# Prediction: what a quarter-step shift of the k mesh would do

Move every ion of a neutral crystal by the same small distance and no polarization should result. The Born effective charges $Z^*_\kappa$, which say how much charge each ion $\kappa$ appears to carry when it is displaced, must therefore add up to zero. A calculation that samples the electrons at only $N_k$ wavevectors $k$ misses this zero by some amount, and that amount is plotted here.

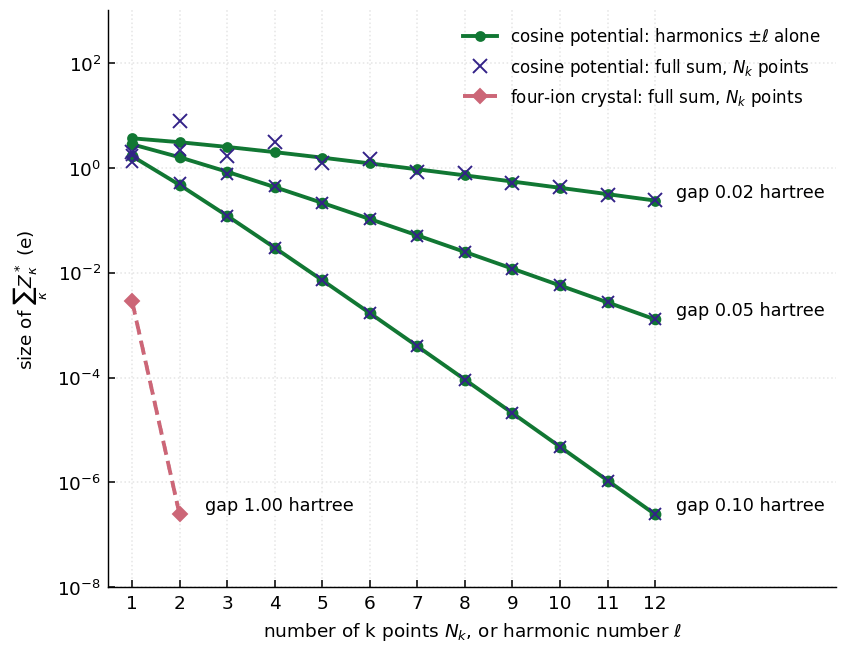

The crosses belong to a one-dimensional model: non-interacting electrons in a cosine potential of period $a$, with one filled band and three choices of gap. The salmon diamonds come from a self-consistent model crystal with four ions per cell. The cosine meshes are evenly spaced and include $k=0$.

I change one setting: **every mesh is shifted by a quarter of its own spacing.** The potentials, the gaps and the number of points stay as they are.

## What the crosses are made of

For the cosine potential, the sum of the charges is twice the average curvature of the filled band over the mesh. Curvature is periodic in $k$, so it can be written as a series of terms $\cos(\ell ka)$ with $\ell=1,2,3,\dots$ The green dots show how large each term is by itself. Over the full range of $k$ every term averages to zero. On a mesh of $N_k$ points, only those with $\ell=N_k, 2N_k, 3N_k,\dots$ survive.

This is why the crosses sit on the green dots along most of the two lower lines: the term $\ell=N_k$ is nearly the whole error, and the next survivor is far smaller. On the top line the terms shrink slowly, and several of them count. Look at its cross at $N_k=2$, well above the line. That mesh includes the edge of the zone, where a small gap bends the band sharply, and there the terms 2, 4, 6, … all add with the same sign.

## What the shift does

If the mesh is shifted by a fraction $s$ of its spacing, the surviving term $\ell=pN_k$ is multiplied by $\cos(2\pi ps)$. For $s=1/4$ the factors for $p=1,2,3,4$ are

$$0,\quad -1,\quad 0,\quad +1 .$$

The leading error disappears, and the term at $2N_k$ takes over.

## The predicted figure

**The green dots stay where they are.** They describe the band, which knows nothing of the mesh.

**On the lower lines, each cross drops to the height of the green dot at twice its $N_k$.** To find the new place of the gap-0.10 cross at $N_k=6$, go along its line to the last dot and carry that height back to 6. The seventh cross should lie at the very floor of the frame, if the line continues straight, and the later ones below it.

**The gap-0.05 crosses should settle just below the green line for gap 0.10.** The present figure already hints at this. Compare the dots for gap 0.02 at $\ell=10$, gap 0.05 at $\ell=4$ and gap 0.10 at $\ell=2$: all three lie between 0.4 and 0.5 e. For these weak potentials the height depends almost entirely on the product of gap and $\ell$. Doubling the $\ell$ that sets the error therefore does nearly the same as doubling the gap.

**The stray cross at $N_k=2$ on the top line comes down to about 1.5 e.** The shifted mesh no longer touches the zone edge, and the surviving terms now alternate in sign. With the dots at 4, 8 and 12,

$$2.0-0.7+0.2=1.5\ \text{e},$$

and the terms beyond the plotted range change this only slightly.

**The left salmon diamond falls to the height of the right one.** Its single point moves from $k=0$ to $k=\pi/2a$. By time-reversal symmetry this point contributes the same as its mirror image at $-\pi/2a$, so it does the work of a two-point mesh. The right diamond should leave the frame.

A shift of *half* a spacing provides a control. The leading factor is then $-1$: the error changes sign but keeps its size. Wherever a cross now sits on its green dot, it should stay there.

## Where the gain comes from

The salmon case shows the mechanism. A mesh that includes $k=0$ is its own mirror image, so most of its points come in pairs $\pm k$ that carry the same information. After a quarter-step shift no point has its mirror partner in the mesh, and $N_k$ points act like $2N_k$.

The gain is therefore smaller in practice than the figure would suggest. Many programs already calculate only one member of each $\pm k$ pair. For them, the present 12-point mesh costs seven calculations: $k=0$, the zone edge and five pairs. The shifted 6-point mesh costs six and leaves an error of practically the same size on the two lower lines. The shift saves one calculation out of seven.

The prediction also has a condition. It needs $k$ and $-k$ to be equivalent, as time-reversal symmetry guarantees here. In a magnetic crystal without any symmetry linking the two, the leading term need not cancel, and the crosses could stay much closer to their present places.